# Radical loss time in a delivery tube: diffusion and wall recombination in series

**Result.** Radicals in a long tube of radius $R$ diffuse to the wall with coefficient $D$ and are lost there with probability $\gamma$ per impact. Their loss time is approximated by

$$\tau_s=\frac{R^2}{j^2D}+\frac{R(2-\gamma)}{\gamma\bar v},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $j$ is the first positive zero of the Bessel function $J_0$, so that $j^2$ = 5.783. The decay time $\tau_1$ of the slowest radial mode obeys

$$\frac{R^2}{8D}+\frac{R(2-\gamma)}{\gamma\bar v}<\tau_1<\tau_s ,$$

and $\tau_s$ exceeds $\tau_1$ by at most 8.6 percent. In plug flow at speed $u$ with $D/(u^2\tau_1)\ll1$, the decay constant of the slowest mode along the tube is approximately $1/(u\tau_s)$.

**Premises.** The radicals are dilute in a carrier gas of uniform temperature and pressure. $D$ and $\gamma$ are constant, the mean free path is small against $R$, and there is no loss in the gas volume. The density $n$ is axially symmetric.

**Conventions.** $\gamma$ is the fraction of wall impacts that remove a radical, with $0<\gamma\le1$. Fluxes are positive towards the wall. The wall velocity $k$ is the net wall flux divided by the density at the wall, and $\beta=kR/D$ is the dimensionless wall loss.

## Problem 1. The wall velocity

Show that a wall with loss probability $\gamma$ imposes the condition

$$-D\,\frac{\partial n}{\partial r}\bigg|_{R}=k\,n(R),\qquad k=\frac{\gamma\bar v}{2(2-\gamma)} .$$

Take the distribution of the velocity component $c$ towards the wall as a Maxwellian multiplied by $1+ac$, with $a$ constant.

**Solution.** Write $s^2=k_BT/m$. The distribution next to the wall is

$$f(c)=\frac{n}{\sqrt{2\pi}\,s}\,e^{-c^2/2s^2}(1+ac).$$

The term in $a$ is odd and leaves the density at $n$. The net flux is $J=\int_{-\infty}^{\infty}cf\,dc=nas^2$. The flux that strikes the wall comes from $c>0$:

$$J_+=\int_0^\infty cf\,dc=\frac{ns}{\sqrt{2\pi}}+\frac{nas^2}{2}=\frac{n\bar v}{4}+\frac J2 ,$$

because $\bar v=s\sqrt{8/\pi}$. The wall removes the fraction $\gamma$ of the impacts, so $J=\gamma J_+$. Hence

$$J\left(1-\frac\gamma2\right)=\frac{\gamma n\bar v}{4}\quad\Longrightarrow\quad J=\frac{\gamma\bar v}{2(2-\gamma)}\,n .$$

Fick's law, $J=-D\,\partial n/\partial r$, turns this into the stated condition.

The linear form of $f$ requires $|ac|\ll1$ at thermal speeds. At $c=\bar v$,

$$a\bar v=\frac{J\bar v}{ns^2}=\frac{8}{\pi}\frac{J}{n\bar v}=\frac{4\gamma}{\pi(2-\gamma)},$$

so the derivation rests on this quantity being small.

## Problem 2. The slowest radial mode

Show that the density has decaying modes $J_0(\mu r/R)\,e^{-t/\tau}$ with

$$\tau=\frac{R^2}{\mu^2D},\qquad \frac{\mu J_1(\mu)}{J_0(\mu)}=\beta ,$$

and that the slowest of them has one root $\mu_1$ between 0 and $j$.

**Solution.** Insert $n=\varphi(r)e^{-t/\tau}$ into the diffusion equation:

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{d\varphi}{dr}\right)=-\frac{\varphi}{\tau}.$$

Multiplication by $r\varphi$, integration over the radius and the wall condition give

$$D\int_0^R r\varphi'^2dr+kR\,\varphi(R)^2=\frac1\tau\int_0^R r\varphi^2dr .$$

Every decay rate is therefore positive, and $1/\tau=\mu^2D/R^2$ defines a real $\mu>0$. The solution that stays finite on the axis is $J_0(\mu r/R)$. Since $J_0'=-J_1$, the wall condition reads

$$\frac{D\mu}{R}J_1(\mu)=kJ_0(\mu),$$

which is the stated root condition.

To count the roots, use $(\mu J_1)'=\mu J_0$:

$$\frac{d}{d\mu}\frac{\mu J_1}{J_0}=\mu\left(1+\frac{J_1^2}{J_0^2}\right)>0 .$$

The left side of the root condition rises from 0 at $\mu=0$ to infinity at $\mu=j$. It meets the positive value $\beta$ once in this interval. This root is the smallest, so its mode has the longest decay time, $\tau_1=R^2/(\mu_1^2D)$.

## Problem 3. Two resistances that add

Radicals are created at a uniform rate $S$ per volume in a long tube. Show that the steady mean density $\langle n\rangle$ over the cross-section satisfies

$$\frac{\langle n\rangle}{S}=\frac{R}{2k}+\frac{R^2}{8D}.$$

**Solution.** In steady state, the production inside radius $r$ leaves through the surface at $r$. Per unit length, $\pi r^2S=-2\pi rD\,n'(r)$, so $n'=-Sr/(2D)$. At the wall the flux is $SR/2=kn(R)$. Integration inwards gives

$$n(r)=\frac{SR}{2k}+\frac{S(R^2-r^2)}{4D}.$$

The cross-section mean of $R^2-r^2$ is $R^2/2$, which gives the stated sum.

In steady state the number present divided by the production rate is the mean lifetime. For radicals born uniformly, this lifetime is thus the sum of a wall term and a diffusion term. The wall term is the volume-to-surface ratio $R/2$ divided by $k$. With the result of Problem 1,

$$\frac{R}{2k}=\frac{R(2-\gamma)}{\gamma\bar v}.$$

## Problem 4. The decay time between two sums

Show that the slowest mode has the same wall term and a diffusion term that varies within fixed limits:

$$\tau_1=\frac{R}{2k}+G\,\frac{R^2}{D},\qquad \frac18<G<\frac1{j^2}.$$

**Solution.** Let $a_1<a_2<\dots$ be the positive zeros of $J_1$. The product formula

$$J_1(\mu)=\frac\mu2\prod_s\left(1-\frac{\mu^2}{a_s^2}\right)$$

has the logarithmic derivative

$$\frac{J_1'}{J_1}=\frac1\mu-\sum_s\frac{2\mu}{a_s^2-\mu^2}.$$

Replace $J_1'$ by $J_0-J_1/\mu$, collect the terms in $1/\mu$ and divide by $2\mu$:

$$\frac{J_0(\mu)}{2\mu J_1(\mu)}=\frac1{\mu^2}-\sum_s\frac1{a_s^2-\mu^2}.$$

At $\mu=\mu_1$ the left side equals $1/(2\beta)$, by the root condition. Therefore

$$\frac1{\mu_1^2}=\frac1{2\beta}+G,\qquad G=\sum_s\frac1{a_s^2-\mu_1^2}.$$

Multiplication by $R^2/D$ gives the stated form of $\tau_1$, because $R^2/(2\beta D)=R/(2k)$.

The zeros of $J_0$ and $J_1$ interlace, so $\mu_1<j<a_1$. Each term of $G$ is positive and increases with $\mu_1$, and $G$ lies between its values at the ends of the interval.

- For $\mu\to0$, the expansions $J_0=1-\mu^2/4+\dots$ and $J_1=(\mu/2)(1-\mu^2/8+\dots)$ give $J_0/(2\mu J_1)=1/\mu^2-1/8+\dots$, hence $G\to1/8$.
- For $\mu\to j$, $J_0$ vanishes and $G\to1/j^2$.

The lower sum is the mean lifetime of Problem 3. The upper sum is $\tau_s$. For $\beta\to\infty$ the wall term becomes small against the diffusion term and $\tau_1\to R^2/(j^2D)$. For $\beta\to0$ the wall term dominates and $\tau_1/(R/2k)\to1$. The series formula therefore has the correct leading term in both limits.

## Problem 5. The largest excess of the series formula

Show that the relative excess $E=\tau_s/\tau_1-1$ has a single maximum as a function of $\beta$, and find it.

**Solution.** Put $M=\mu_1^2$. From Problem 4,

$$E=M\left(\frac1{j^2}-G\right)=\frac{M}{j^2}-\sum_s\frac{M}{a_s^2-M}.$$

Each term of the sum can be written as

$$\frac{M}{a_s^2-M}=-1+\frac{a_s^2}{a_s^2-M},$$

which is strictly convex for $M<a_s^2$. Hence $E$ is strictly concave in $M$. It vanishes at $M=0$ and at $M=j^2$, so it is positive between them and has one maximum. Since $\beta$ rises steadily with $M$, the same holds as a function of $\beta$.

The root condition removes the infinite sum:

$$E=\frac{\mu_1J_0(\mu_1)}{2J_1(\mu_1)}+\frac{\mu_1^2}{j^2}-1 .$$

Numerical maximisation gives $\mu_1$ = 1.80, which belongs to $\beta$ = 3.07. The excess there is 8.64 percent.

The excess of $\tau_s$ over $\tau_1$ shrinks on both sides of its maximum, whereas the lower sum of Problem 4 falls further below $\tau_1$ as $\beta$ grows. Plotted are the relative deviations of the two sums from $\tau_1$ against $\beta$, which is the only parameter they depend on.

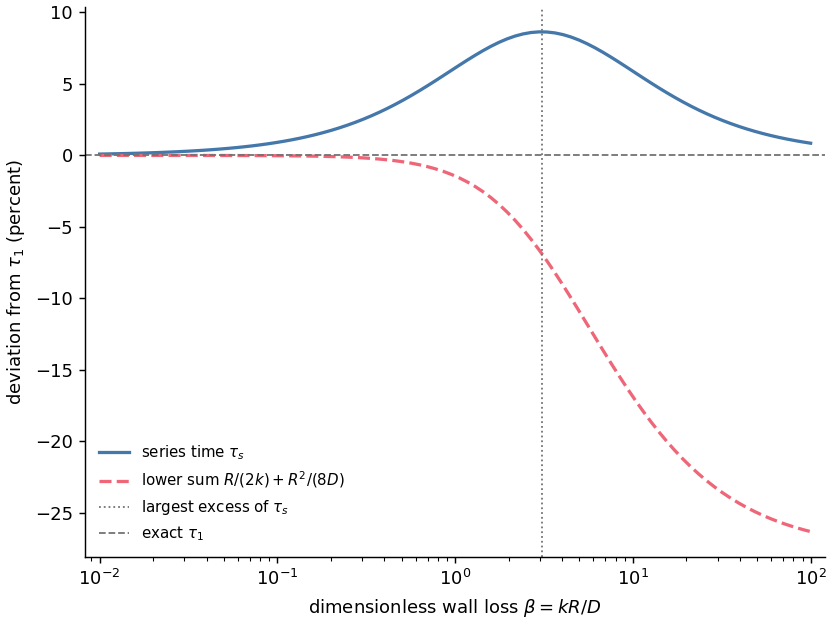

## Problem 6. Decay along a tube in plug flow

Gas enters at $x=0$ with uniform radical density $n_0$ and moves at the same speed $u$ at every radius. Show that, with axial diffusion left out, the delivered fraction $F=\langle n\rangle/n_0$ at $x>0$ satisfies

$$A_1e^{-x/(u\tau_1)}<F<e^{-x/(u\tau_1)},\qquad A_1=\frac{4\beta^2}{\mu_1^2(\mu_1^2+\beta^2)}.$$

Then find the decay constant $q$ of the slowest mode when axial diffusion is included.

**Solution.** The steady balance is

$$u\frac{\partial n}{\partial x}=\frac Dr\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right).$$

This is the equation of Problem 2 with $t=x/u$. By the Sturm–Liouville theorem its radial modes are orthogonal with weight $r$ and complete. Let $\mu_i$ be the roots in ascending order and $\rho=r/R$. The two integrals needed are

$$\int_0^1J_0(\mu_i\rho)\rho\,d\rho=\frac{J_1(\mu_i)}{\mu_i},\qquad \int_0^1J_0^2(\mu_i\rho)\rho\,d\rho=\frac{J_0^2(\mu_i)+J_1^2(\mu_i)}2 .$$

Expanding the uniform inlet density and averaging over the cross-section gives

$$F=\sum_iA_ie^{-x/(u\tau_i)},\qquad A_i=\frac{4J_1^2(\mu_i)}{\mu_i^2\,[J_0^2(\mu_i)+J_1^2(\mu_i)]}=\frac{4\beta^2}{\mu_i^2(\mu_i^2+\beta^2)} .$$

The last step uses $J_1(\mu_i)=\beta J_0(\mu_i)/\mu_i$. All $A_i$ are positive, and Parseval's relation for the uniform inlet gives $\sum_iA_i=1$. Keeping the first term alone yields the lower bound. Replacing every $\tau_i$ by the longest, $\tau_1$, yields the upper bound.

With axial diffusion, a mode proportional to $e^{-qx}$ obeys

$$Dq^2+uq=\frac1{\tau_1}.$$

In a tube that continues downstream without end, the density stays finite for the positive root:

$$q=\frac{2}{\tau_1\left(u+\sqrt{u^2+4D/\tau_1}\right)} .$$

The quadratic equation shows $q<1/(u\tau_1)$. Inserting this bound into its term $Dq^2$ gives

$$1-\varepsilon<q\,u\tau_1<1,\qquad \varepsilon=\frac{D}{u^2\tau_1}.$$

For $\varepsilon\ll1$ the decay constant is thus approximately $1/(u\tau_1)$. Replacing $\tau_1$ by $\tau_s$ then gives the approximate decay constant $1/(u\tau_s)$.

## Problem 7. Chlorine atoms in an anodised aluminium duct

A model duct has radius 10 mm and length 0.5 m. Cl atoms of mass 35.45 amu travel in a carrier gas at 300 K and 100 Pa with plug speed 50 m/s. The assumed product of pressure and diffusion coefficient is 2 Pa m²/s, and the assumed loss probability on the anodised wall is $\gamma$ = 0.01. Find the loss time and the fraction of atoms delivered.

**Solution.** The values below belong to this model, since $D$ and $\gamma$ are assumed.

1. **Transport data.** The diffusion coefficient is $D$ = 0.0200 m²/s and the mean speed is $\bar v$ = 423 m/s. Problem 1 gives $k$ = 1.06 m/s, and $\beta$ = 0.532.

2. **Series time.** The diffusion term is 0.865 ms and the wall term is 4.70 ms. Their sum is $\tau_s$ = 5.57 ms. The wall term is the larger one and makes up 84.5 percent of the sum.

3. **Mode time.** The root condition gives $\mu_1$ = 0.967 and $\tau_1$ = 5.35 ms. The series formula exceeds this by 3.99 percent.

4. **Delivery.** The transit time $L/u$ is 10 ms. The series formula predicts a delivered fraction of 0.166. With $A_1$ = 0.9949, the bounds of Problem 6 are 0.1536 and 0.1544. The series value lies above both, because $\tau_s>\tau_1$.

5. **Premises.** With the mean free path defined by $\lambda=3D/\bar v$, the ratio $\lambda/R$ is 0.0142. The anisotropy measure $4\gamma/[\pi(2-\gamma)]$ is 0.00640, and $\varepsilon$ is 0.00149. All three are below one fiftieth.

The next table repeats the calculation for two further assumed loss probabilities. The last two columns are the plug-flow factors $e^{-L/(u\tau)}$.

| $\gamma$ | $\beta$ | $\tau_s$ (ms) | $\tau_1$ (ms) | factor with $\tau_s$ | factor with $\tau_1$ |
|---|---|---|---|---|---|
| 0.001 | 0.0529 | 48.1 | 47.9 | 0.812 | 0.811 |
| 0.01 | 0.532 | 5.57 | 5.35 | 0.166 | 0.154 |
| 0.1 | 5.57 | 1.31 | 1.22 | 4.94 × 10⁻⁴ | 2.73 × 10⁻⁴ |

In the last row the diffusion term of $\tau_s$ is larger than the wall term. Lowering $\gamma$ lengthens the wall term and leaves the diffusion term unchanged.

## Problem 8. The wall needed for a stated delivery

For the duct of Problem 7, find the loss probability at which the plug-flow factor $e^{-L/(u\tau_1)}$ equals one half. Compare it with the value that the series formula gives.

**Solution.** The required loss time is

$$\tau_h=\frac{L}{u\ln2},$$

which is 14.4 ms. The relations of Problems 1 and 2 can be followed backwards without solving for a root:

$$\mu_h=\frac{R}{\sqrt{D\tau_h}},\qquad k_h=\frac DR\,\frac{\mu_hJ_1(\mu_h)}{J_0(\mu_h)},\qquad \gamma_h=\frac{4k_h}{\bar v+2k_h}.$$

The last formula is $k=\gamma\bar v/[2(2-\gamma)]$ solved for $\gamma$. This route requires $\mu_h<j$, and here $\mu_h$ = 0.589. The result is $\gamma_h$ = 0.00342.

Setting $\tau_s=\tau_h$ in the series formula gives

$$\gamma_s=\frac{2}{1+(\bar v/R)\left[\tau_h-R^2/(j^2D)\right]},$$

with the value 0.00348. It is larger than $\gamma_h$, because the series formula overstates the loss time and so tolerates a more reactive wall.

For a uniform inlet density, a wall with $\gamma_h$ delivers a fraction between $A_1/2$ = 0.49967 and one half. A smaller $\gamma$ lowers $\beta$ and $\mu_1$, lengthens $\tau_1$ and raises the plug-flow factor above one half.